# How many laser pulses for a one percent temperature?

We want the electron temperature of a thin processing plasma. We send a green laser beam through it and collect the light that free electrons scatter at 90°. Their thermal motion Doppler-broadens the line, and the width gives the temperature. The calculated example has electrons at 2 eV, $10^{12}$ of them per cubic centimetre, and 100 mJ in each laser pulse.

Suppose our detector registers one photon in a hundred. We'll accept 1% random noise in the temperature, and a further 1% of systematic error from the width of the collection cone. How many pulses must we add? No curve here shows that number, but two of the panels contain it.

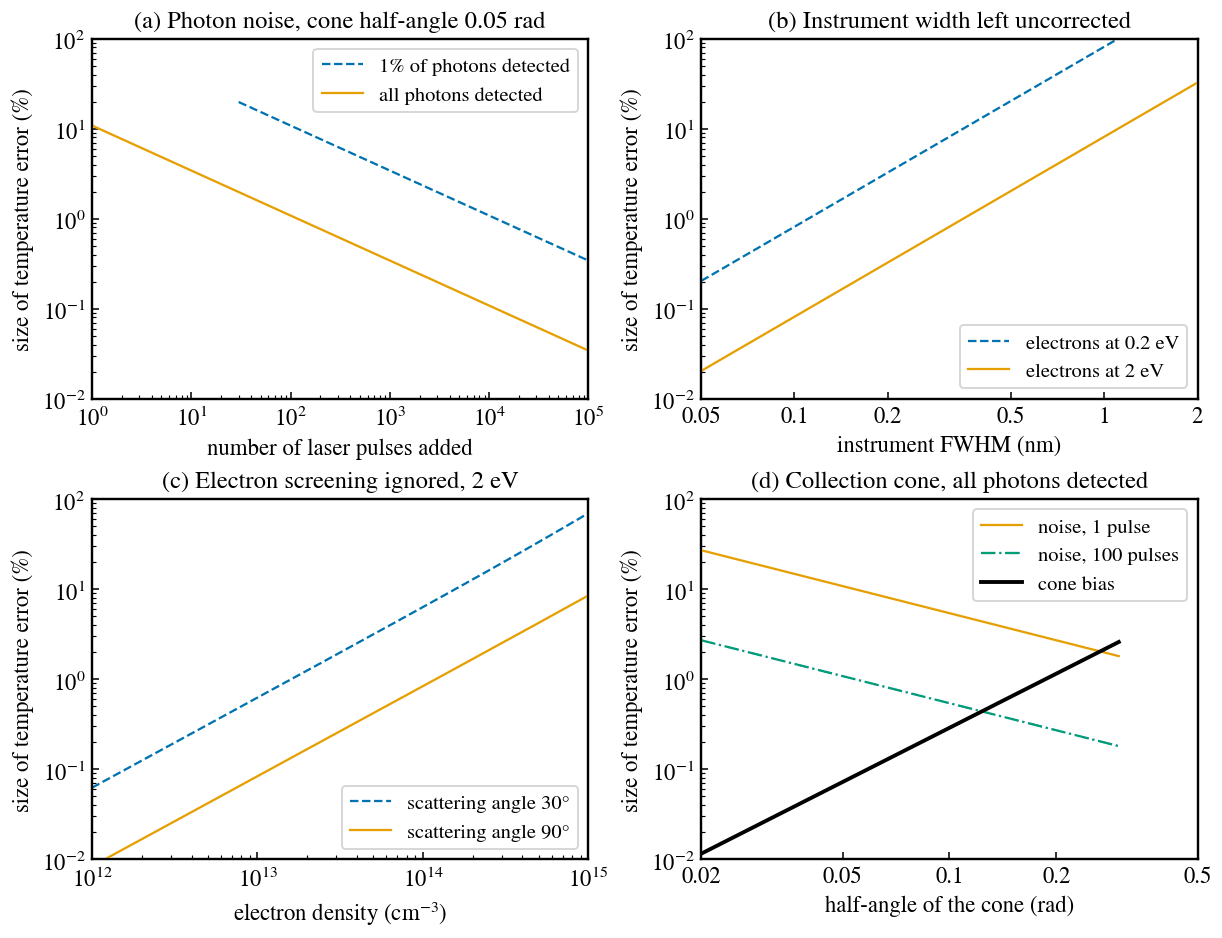

Start at the lower right, panel (d). The thick black line is the systematic error. A wide cone accepts a range of scattering angles, each with its own Doppler width, and the mixture makes the temperature read slightly low. More pulses won't cure that. Follow the black line up to 1%, and stay at that cone angle: it's the widest we can allow ourselves.

Now go straight up to the orange line, the noise from a single pulse with every photon detected. I read about 3%. We want 1%, three times less. Photon noise falls as the square root of the number of photons, so we need nine times the light: nine pulses with a perfect detector. Ours catches one photon in a hundred, which makes it

$$9\times100=900\ \text{pulses}.$$

At ten pulses a second, that's a minute and a half.

What did the wide cone buy us? Panel (a), upper left, has the same poor detector behind a narrower cone, 0.05 rad. Follow the dashed blue line down to 1% and read the number of pulses below it. You'll find more than ten times our 900.

The slopes in panel (d) turn this into a rule you can take away. Double the cone angle, and four times as much light comes in, so a quarter of the pulses will do for the same noise. The black line, meanwhile, climbs by a factor of four, because the first-order changes on opposite sides of the cone cancel and leave a term in the angle squared. One quantity falls exactly as the other rises. So at 1% noise, with this detector,

$$(\text{pulses})\times(\text{cone error in percent})\approx900.$$

If you can tolerate only 0.3% from the cone, you need about 3000 pulses. You can check that in the figure: find 0.3% on the black line, go up to the orange one, square what you read and multiply by a hundred.

The rule also tells you what a correction is worth. The cone error is systematic and follows from the geometry, so it can be calculated and removed. If you trust your correction to a tenth of the error, you can let the raw error grow, open the cone, and save laser time in the same proportion, as long as you stay within the angles drawn here.

Before you book 900 pulses, look at panel (b). Take the solid line, our 2 eV electrons, at an instrument width of 0.5 nm. Left uncorrected, that one item is already larger than the whole error we allowed for the cone, so the instrument width has to be taken out first. Panel (c) is kinder: at our density, its left edge, the solid line for 90° is far below anything we care about.

And treat 900 as a minimum. The noise curves assume no background at all. In a real chamber, gas atoms and walls scatter light at the laser wavelength, and blocking it also removes the middle of our line. The conversion from width to temperature further assumes a Maxwellian velocity distribution; if the electrons don't have one, extra pulses will only give you a more precise wrong temperature.